\section*{Why does a released, linearly graded SiGe film bend without residual stress?}

\subsection*{Question}

I have a (001) film of $\mathrm{Si}_{1-x}\mathrm{Ge}_{x}$ whose germanium fraction rises linearly from $x=0$ at the bottom to $x=$ 0.3 at the top, over a thickness of 100 nm. It was grown coherently on a thick, flat silicon wafer, where it was under compression, and then it was released. What curvature does the free film take, and towards which side does it bend? How can it lose all its stress when the relaxed lattice constant still differs from one face to the other? And what remains if the grading is slightly bowed instead of linear?

\subsection*{Answer}

The film sheds every part of the mismatch that a uniform stretch and a uniform bend can accommodate. Together these two motions reproduce any straight-line profile, so a linear grading leaves nothing behind.

\textbf{Conventions.} Let $z$ run from the silicon face, $z=0$, to the germanium-rich face, $z=h$, and let $\zeta=z-h/2$. Strains are measured from the silicon lattice. The stress-free strain is
\begin{equation}
g(z)=\frac{a(z)-a_{\mathrm{Si}}}{a_{\mathrm{Si}}},
\end{equation}
where $a(z)$ is the relaxed cubic lattice constant at height $z$. Tension is positive. The curvature $\kappa$ is positive when the in-plane strain grows with $z$; the germanium-rich face is then convex and the centre of curvature lies on the silicon side.

\textbf{Result.} For a film of uniform biaxial modulus $M$,
\begin{equation}
\varepsilon_0=\frac1h\int_0^h g\,dz,\qquad
\kappa=\frac{12}{h^3}\int_0^h g(z)\left(z-\frac h2\right)dz,
\end{equation}
\begin{equation}
\sigma(z)=M\left[\varepsilon_0+\kappa\zeta-g(z)\right],\qquad
U=M\int_0^h\left[\varepsilon_0+\kappa\zeta-g(z)\right]^2dz .
\end{equation}
Here $\varepsilon_0$ is the mid-plane strain, $\sigma=\sigma_{xx}=\sigma_{yy}$ is the residual stress and $U$ is the elastic energy per area. The ``nonlinear part'' of $g$ is what is left after subtracting the line $\varepsilon_0+\kappa\zeta$. That part alone carries stress and energy.

\subsubsection*{Derivation 1: compatibility and balance of forces}

Take $x$, $y$ and $z$ along the cube axes, and let all strains depend on $z$ alone. The compatibility condition
\begin{equation}
\frac{\partial^2\varepsilon_{xx}}{\partial z^2}+\frac{\partial^2\varepsilon_{zz}}{\partial x^2}
=2\,\frac{\partial^2\varepsilon_{xz}}{\partial x\,\partial z}
\end{equation}
then reduces to $\varepsilon_{xx}''=0$. The same holds for $\varepsilon_{yy}$. With fourfold symmetry about $z$, $\varepsilon_{xx}=\varepsilon_{yy}$ and $\varepsilon_{xy}=0$, so the total in-plane strain is a straight line:
\begin{equation}
\varepsilon(z)=\varepsilon_0+\kappa\zeta .
\end{equation}

The elastic strain is the total strain minus the stress-free strain, $e=\varepsilon-g$ in the plane and $e_z=\varepsilon_{zz}-g$ along the normal. Equilibrium gives $\sigma_{zz}'=0$, and the faces are free, so $\sigma_{zz}=0$ throughout. Hooke's law for a cubic crystal then reads
\begin{equation}
0=C_{11}e_z+2C_{12}e,\qquad \sigma=(C_{11}+C_{12})e+C_{12}e_z .
\end{equation}
Eliminating $e_z$ gives
\begin{equation}
\sigma=Me,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\end{equation}

The edges carry no load, so the force and the moment per unit length of edge vanish:
\begin{equation}
\int_0^h\sigma\,dz=0,\qquad \int_0^h\sigma\,\zeta\,dz=0 .
\end{equation}
Insert $\sigma=M(\varepsilon_0+\kappa\zeta-g)$ and use $\int_0^h\zeta\,dz=0$ and $\int_0^h\zeta^2dz=h^3/12$. The uniform factor $M$ cancels, and the two conditions separate:
\begin{equation}
h\,\varepsilon_0=\int_0^h g\,dz,\qquad \frac{h^3}{12}\,\kappa=\int_0^h g\,\zeta\,dz .
\end{equation}
These are the stated formulas for $\varepsilon_0$ and $\kappa$.

For the energy, the density is $\tfrac12(\sigma_{xx}e+\sigma_{yy}e)=Me^2$. Write $L=\varepsilon_0+\kappa\zeta$. The two balance conditions say that $\int_0^h L(L-g)\,dz=0$, hence
\begin{equation}
U=M\int_0^h(L-g)^2dz=M\left[\int_0^h g^2dz-h\varepsilon_0^2-\frac{h^3\kappa^2}{12}\right].
\end{equation}
If $g$ is linear, then $L=g$, and both $\sigma$ and $U$ vanish. Conversely, $\sigma=0$ at every height requires $g=L$, which is linear.

\subsubsection*{Derivation 2: minimum energy in Legendre polynomials}

This route uses no stress and no balance condition. Let the film take a uniform in-plane stretch and a uniform bend, equal in $x$ and $y$, with normals that stay straight and perpendicular to the mid-plane. With $t=2z/h-1$, which runs from $-1$ to $1$, the in-plane strain is
\begin{equation}
\varepsilon=A+Bt,\qquad B=\frac{\kappa h}{2}.
\end{equation}
The elastic energy density of the cubic crystal is
\begin{equation}
w=(C_{11}+C_{12})e^2+2C_{12}\,e\,e_z+\tfrac12C_{11}e_z^2 .
\end{equation}
The normal strain is free to adjust at each height. Minimising over it gives $e_z=-2C_{12}e/C_{11}$ and $w=Me^2$, with the same combination $M$ as above.

Expand the stress-free strain in Legendre polynomials:
\begin{equation}
g=\sum_{n=0}^{\infty}c_nP_n(t),\qquad c_n=\frac{2n+1}{2}\int_{-1}^{1}g\,P_n(t)\,dt .
\end{equation}
Since $P_0=1$ and $P_1=t$, the stretch and the bend act on the first two terms. The polynomials are orthogonal, with $\int_{-1}^1P_n^2\,dt=2/(2n+1)$, and $dz=(h/2)\,dt$. The energy per area is therefore a sum of squares:
\begin{equation}
U(A,B)=Mh\left[(A-c_0)^2+\frac{(B-c_1)^2}{3}+\sum_{n=2}^{\infty}\frac{c_n^2}{2n+1}\right].
\end{equation}
The minimum lies at $A=c_0$ and $B=c_1$. The first equality is the mean of $g$. The second gives
\begin{equation}
\kappa=\frac{2c_1}{h}=\frac3h\int_{-1}^{1}g\,t\,dt=\frac{12}{h^3}\int_0^h g\,\zeta\,dz,
\end{equation}
because $t=2\zeta/h$ and $dt=2\,dz/h$. What remains is
\begin{equation}
U_{\min}=Mh\sum_{n=2}^{\infty}\frac{c_n^2}{2n+1},\qquad
\sigma=-M\sum_{n=2}^{\infty}c_nP_n(t).
\end{equation}
A linear profile has $c_n=0$ for all $n\ge2$, so its energy and its stress are zero.

\subsubsection*{What each route assumes}

\textbf{Both routes} take linear elasticity, a uniform $M$, an isotropic stress-free strain, no surface stress and no plastic flow. They use strains linear in the displacements, which drops terms quadratic in the slope. The premise is a deflection small compared with $h$.

\textbf{Derivation 1} assumes that the fields depend on $z$ alone and share the fourfold symmetry. The straight-line strain is then a consequence. The free edge enters through its total force and moment, so for a nonlinear $g$ the stress formula describes the interior, away from the edges in the sense of Saint-Venant's principle.

\textbf{Derivation 2} assumes the straight-line strain from the start, through the straight normals, and finds the lowest energy within that family of shapes. It needs a square-integrable $g$ for the expansion, and it needs no statement about edge forces.

\textbf{The linear case needs less.} For $g=\alpha+\beta z$, consider the displacements
\begin{equation}
u_x=x(\alpha+\beta z),\quad u_y=y(\alpha+\beta z),\quad
u_z=\alpha z+\frac{\beta}{2}\left(z^2-x^2-y^2\right).
\end{equation}
Their normal strains all equal $\alpha+\beta z$ and their shear strains vanish. The elastic strain is thus zero everywhere, up to and including the edges, whatever the stiffness and even if it varies with $z$. This answers the puzzle about the two faces: each layer has its own relaxed lattice constant, and the bend gives each layer the length it wants.

\subsubsection*{Your film in numbers}

Let the stress-free strain be proportional to the germanium fraction, $g=\eta x$, with an assumed coefficient $\eta=$ 0.04. The top face then has $g_t=$ 0.0120, and $g=g_tz/h$. The integral gives
\begin{equation}
\kappa=\frac{12}{h^3}\,\frac{g_t}{h}\,\frac{h^3}{12}=\frac{g_t}{h}.
\end{equation}
The model film has a curvature of 1200 cm$^{-1}$, or a radius of 8330 nm, and it bends towards its silicon side. A disc of radius 500 nm has its rim displaced by $\kappa r^2/2=$ 15 nm relative to its centre, which is less than a fifth of the thickness.

For the stresses, give the whole model film the stiffness of silicon. The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) yield $M=$ 180 GPa.

\textbf{Before release}, the wafer holds $\varepsilon=0$, so $\sigma=-Mg$. The top face is under a compression of 2.16 GPa, and the stored energy is $Mhg_t^2/3=$ 0.865 J/m$^2$. Here $c_0=c_1=g_t/2$, so stretching releases three quarters of this energy and bending releases the remaining quarter.

Stretching and then bending remove the stress in two steps, plotted here through the thickness of the linearly graded film, with $g_t=$ 0.0120 and $M=$ 180 GPa held fixed. The stretch shifts the whole stress profile upwards without changing its slope, which leaves the silicon face in tension and the germanium-rich face in compression, both at 1.08 GPa. The bend then removes the slope, and the stress is zero at every height.

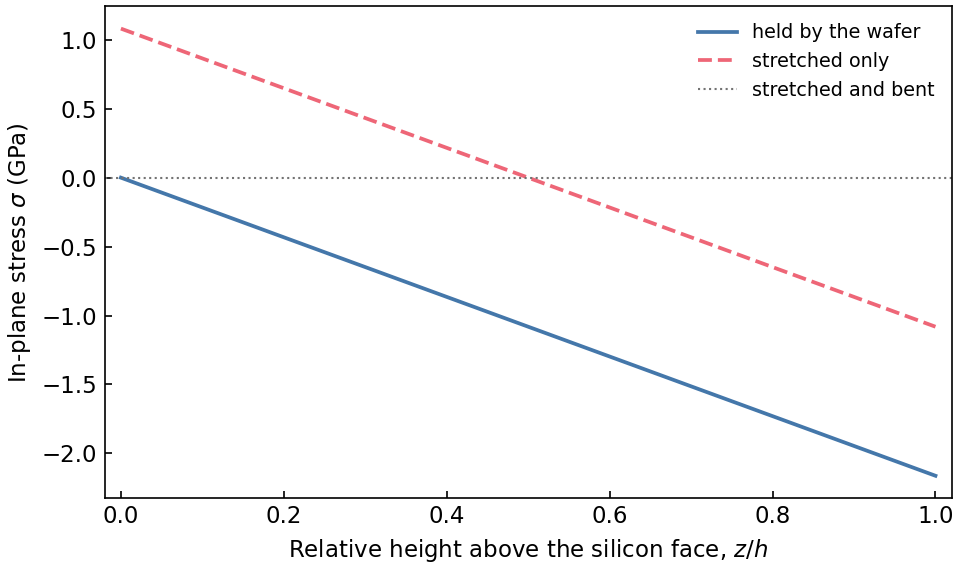

\textbf{With a bowed grading}, add a term $4\delta(z/h)(1-z/h)$ to the germanium fraction, with an assumed excess $\delta=$ 0.02 at mid-thickness. Let $b=\eta\delta$. The added stress-free strain is
\begin{equation}
b(1-t^2)=\frac{2b}{3}\left[P_0(t)-P_2(t)\right].
\end{equation}
It has no $P_1$ term, so the curvature is unchanged. The $P_2$ term leaves
\begin{equation}
\sigma=Mb\left(t^2-\frac13\right),\qquad U=\frac{4}{45}\,Mhb^2 .
\end{equation}
Both faces are in tension at 0.0961 GPa, the mid-plane is in compression at 0.0481 GPa, and the stored energy is 0.00103 J/m$^2$. The linear and the bowed film have the same curvature but different stresses, so the curvature by itself does not determine the residual stress.